# Ground states and saturation field of a coupled bilayer: comments in the margin

**The statement.** Two identical ferromagnetic films, each of thickness $t$ and magnetization $M_s$, face each other across a nonmagnetic metal spacer. Their coupling energy per area is

$$E(\theta)=-J_1\cos\theta-J_2\cos^2\theta ,$$

where $\theta$ is the angle between the two magnetizations. With these signs, $J_1>0$ favours parallel films and $J_2<0$ favours perpendicular ones. The films have no in-plane anisotropy, and each is uniformly magnetized.

1. At zero field the films are canted, with $\cos\theta_0=-J_1/(2J_2)$, if $J_2<-|J_1|/2$. Otherwise a collinear state has the lowest energy.
2. If $J_2\le 0$ and $J_1+2J_2<0$, the films saturate at $\mu_0H_sM_st=-2(J_1+2J_2)$.
3. Under the conditions of item 2, $M(H)$ below saturation is linear if and only if $J_2=0$.

**"Two films": why two unit vectors are enough.** Since each film is uniform, its moment per area is $M_st\,\mathbf n_i$ with one unit vector $\mathbf n_i$, however many atomic planes it has. Write $b=\mu_0HM_st$, an energy per area, and let $\mathbf h$ be the field direction. The smallest model is then

$$E=-J_1\,\mathbf n_1\!\cdot\!\mathbf n_2-J_2(\mathbf n_1\!\cdot\!\mathbf n_2)^2-b\,\mathbf h\!\cdot\!(\mathbf n_1+\mathbf n_2).$$

The vector sum has length $\sqrt{2+2\cos\theta}=2\cos(\theta/2)$. At fixed $\theta$ the field energy is lowest when this sum points along $\mathbf h$. One variable remains,

$$x=\cos(\theta/2)=M/M_s,\qquad 0\le x\le 1,\qquad \cos\theta=2x^2-1,$$

where $M$ is the magnetization along the field, averaged over both films.

An easy-plane energy $K(n_{1z}^2+n_{2z}^2)$ with $K\ge0$ leaves the result unchanged for a field in the film plane. The minimizing pair can be placed in that plane, where the added energy takes its lowest value, zero.

**"Canted": use the cosine as the variable.** The derivative $dE/d\theta=\sin\theta\,(J_1+2J_2\cos\theta)$ vanishes at $\theta=0$ and $\pi$ for every choice of constants, so it does not by itself select the ground state. With $u=\cos\theta$ the energy is a parabola, $E=-J_1u-J_2u^2$, on the interval $-1\le u\le1$. Its curvature is $-2J_2$ and its vertex lies at $u_0=-J_1/(2J_2)$. An interior minimum therefore needs $J_2<0$ and $|u_0|<1$, which together mean $J_2<-|J_1|/2$.

In all other cases the minimum lies at an end of the interval. Since $E(u=-1)-E(u=1)=2J_1$, it is the parallel end for $J_1>0$ and the antiparallel end for $J_1<0$. For $J_1=0$ and $J_2>0$ the two ends are degenerate, and for $J_1=J_2=0$ every angle has the same energy.

**"In a field": the equation of state.** In terms of $x$ the energy is

$$E=-J_1(2x^2-1)-J_2(2x^2-1)^2-2bx .$$

Setting $dE/dx=0$ gives the field needed to hold a given magnetization:

$$b(x)=-2(J_1-2J_2)\,x-8J_2\,x^3 .$$

The cubic term vanishes if and only if $J_2=0$, which proves item 3 once this stationary point is known to be the minimum.

**"The minimum": no competing branch for $J_2<0$.** Define $q=(J_1-2J_2)/(4J_2)$. Then

$$b(x)=-8J_2\,x\,(x^2+q),\qquad \frac{dE}{dx}=2\,[\,b(x)-b\,].$$

If $q\ge0$, $b(x)$ rises from zero throughout the interval. If $q<0$, it is not positive up to $x_0=\sqrt{-q}$ and rises beyond that point. In both cases a field $0<b<b(1)$ meets the curve once. The energy falls before the crossing and rises after it, so the crossing is the global minimum. For $b\ge b(1)$ the energy falls all the way to $x=1$, and the films are saturated. For $J_2=0$ and $J_1<0$ the same argument applies to the straight line $b(x)=-2J_1x$.

The number $x_0$ also gives the remanence. For $-1<q<0$, which is the canted range of item 1, $M$ tends to $x_0M_s$ as the field tends to zero from above. This agrees with the zero-field angle, because $2x_0^2-1=-J_1/(2J_2)$.

**"$-2(J_1+2J_2)$": where the two factors of 2 come from.** Put $x=1$ in $b(x)$, or test the stability of the saturated state directly. Let the films lie at small angles $\varphi_1$ and $\varphi_2$ from the field. The matrix of second derivatives of $E$ at $\varphi_1=\varphi_2=0$ is

$$\begin{pmatrix} b+K_+ & -K_+\\ -K_+ & b+K_+\end{pmatrix},\qquad K_+=J_1+2J_2 .$$

Its eigenvalues are $b$, for a joint rotation, and $b+2K_+$, for an opening of the pair. The second one vanishes at $b=-2K_+$. The inner factor 2 is the slope of $u^2$ at $u=1$. The outer factor 2 arises because both films turn, in opposite directions.

**"Not linear": the closed form.** For $J_2<0$ the equation of state reads $x^3+qx=\beta$ with $\beta=b/(-8J_2)$. Below saturation its solution depends on the sign of $q$.

- For $q>0$, antiparallel at zero field:

$$x=2\sqrt{\frac q3}\,\sinh\!\left[\frac13\,\mathrm{arsinh}\!\left(\frac{3\beta}{2q}\sqrt{\frac3q}\right)\right].$$

- For $q=0$, the border $J_2=J_1/2$ with $J_1<0$: $x=\beta^{1/3}=(H/H_s)^{1/3}$. The initial susceptibility diverges.

- For $-1<q<0$, canted at zero field:

$$x=\frac{2x_0}{\sqrt3}\,\cosh\!\left[\frac13\,\mathrm{arcosh}\!\left(\frac{3\sqrt3\,\beta}{2x_0^3}\right)\right].$$

If the argument of arcosh is below 1, replace cosh and arcosh by cos and arccos.

The sense of the bending also follows. For $0<x<1$,

$$\frac{b(x)}{b(1)}=x\,\frac{x^2+q}{1+q}<x ,$$

so with $J_2<0$ the magnetization lies above the straight line drawn from the origin to saturation.

**"With numbers": a model trilayer.** Take a model synthetic antiferromagnet with the layout Co/Ru/Co. Its spacer sits at the first antiferromagnetic peak, meaning the smallest spacer thickness at which $-J_1$ has a positive maximum. All parameters are assumed: $t=$ 2 nm, $M_s=$ 1.4 × 10⁶ A/m, $J_1=$ -1.5 × 10⁻³ J/m², and four values of the ratio $J_2/J_1$. The numbers belong to this model. The last two columns compare the closed form at half the saturation field with a direct numerical minimization of $E(\theta)-2b\cos(\theta/2)$ over $\theta$.

| $J_2/J_1$ | $\theta_0$ | $M/M_s$ for $H\to0^+$ | $\mu_0H_s$ (T) | $M/M_s$ at $H_s/2$, closed form | $M/M_s$ at $H_s/2$, minimized |
|---|---|---|---|---|---|
| 0 | $\pi$ | 0 | 1.07 | 1/2 | 0.500 |
| 1/10 | $\pi$ | 0 | 1.29 | 0.627 | 0.627 |
| 1/2 | $\pi$ | 0 | 2.14 | 0.794 | 0.794 |
| 1 | $2\pi/3$ | 1/2 | 3.21 | 0.836 | 0.836 |

The last row can be followed by hand. In units of $|J_1|$ its zero-field energy is $u+u^2$, with the minimum at $u=-1/2$. Its equation of state is $b=8x^3-2x$, which vanishes at $x=1/2$ and reaches 6 at $x=1$. The general statement gives the same three values: $-J_1/(2J_2)=-1/2$, $x_0=1/2$ and $-2(J_1+2J_2)=6$.

$x=M/M_s$ is varied from 0 to 1 in the plot of the field $\mu_0H=b(x)/(M_st)$ for the four ratios $J_2/J_1$, with $t=$ 2 nm, $M_s=$ 1.4 × 10⁶ A/m and $J_1=$ -1.5 × 10⁻³ J/m² held fixed. Only the curve for $J_2=0$ is straight, and each curve ends at its saturation field at $x=1$. The curve for $J_2/J_1=1$ crosses zero field at the remanence $x_0=1/2$; its negative part is not an equilibrium branch for $H>0$.

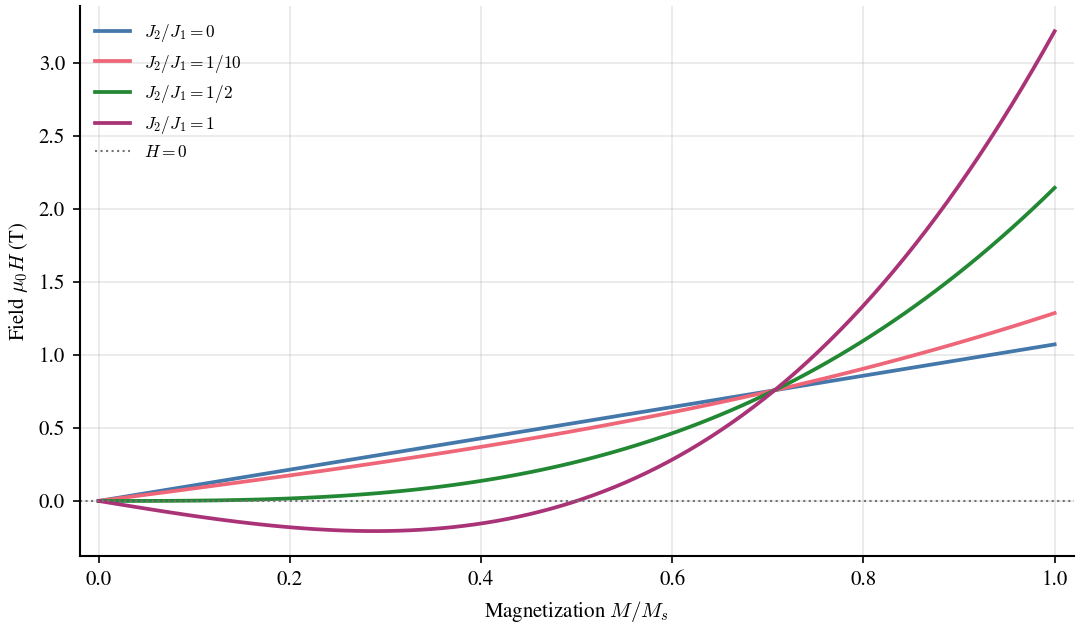

**"Saturation field": what it measures.** The saturation field alone yields the sum $J_1+2J_2$. If the second row of the table is read with the rule for $J_2=0$, the inferred bilinear constant is −0.00180 J/m² instead of $J_1$. The initial slope supplies the missing equation. Suppose the ground state is antiparallel, with $J_1/2<J_2\le0$. Extend the initial tangent of $M(H)$ to $M=M_s$, and call the value of $b$ reached there $b_0$. With $b_s=\mu_0H_sM_st$,

$$b_0=-2(J_1-2J_2),\qquad b_s=-2(J_1+2J_2),$$

$$J_1=-\frac{b_0+b_s}{4},\qquad J_2=\frac{b_0-b_s}{8}.$$

For the second row, $b_0/(M_st)=$ 0.857 T and $b_s/(M_st)=$ 1.29 T. The tangent reaches $M_s$ at a lower field than the curve itself does.

**"$J_2\le0$": what changes for the other sign.** Let $J_1<0$ and $J_2>0$, so that the ground state is antiparallel. Write $U(x)$ for the energy without its field term. Then

$$U''(x)=4|J_1|+8J_2-48J_2x^2 ,$$

which is smallest at $x=1$. If $J_2\le|J_1|/10$, $U''$ is not negative anywhere on the interval. The approach to saturation is then continuous, and the formula of item 2 still holds.

If $J_2>|J_1|/10$, the magnetization jumps from a value $x_*<1$ to 1. At the jump, $x_*$ is stationary and has the same energy as the saturated state, so $U(1)-U(x_*)=(1-x_*)\,U'(x_*)$. For any $x$,

$$U(1)-U(x)-(1-x)U'(x)=(1-x)^2\left(2|J_1|-8J_2x-12J_2x^2\right).$$

Setting the last bracket to zero gives

$$x_*=\frac13\left(\sqrt{1+\frac{3|J_1|}{2J_2}}-1\right),\qquad \mu_0H_*M_st=b(x_*).$$

At this point $U''(x_*)=8J_2(1-x_*)(1+3x_*)>0$, so the state before the jump is a local minimum. A rise of $b$ lowers the saturated energy at the rate 2 and the unsaturated one at the smaller rate $2x$. The unsaturated state therefore wins below $H_*$ and the saturated state above it.

For the model trilayer with the assumed value $J_2=|J_1|/2$, the jump starts at $x_*=1/3$ and occurs at $\mu_0H_*=$ 0.635 T. The expression $-2(J_1+2J_2)$ is zero here. It marks the field below which the saturated state loses its local stability, not the field at which that state becomes the ground state.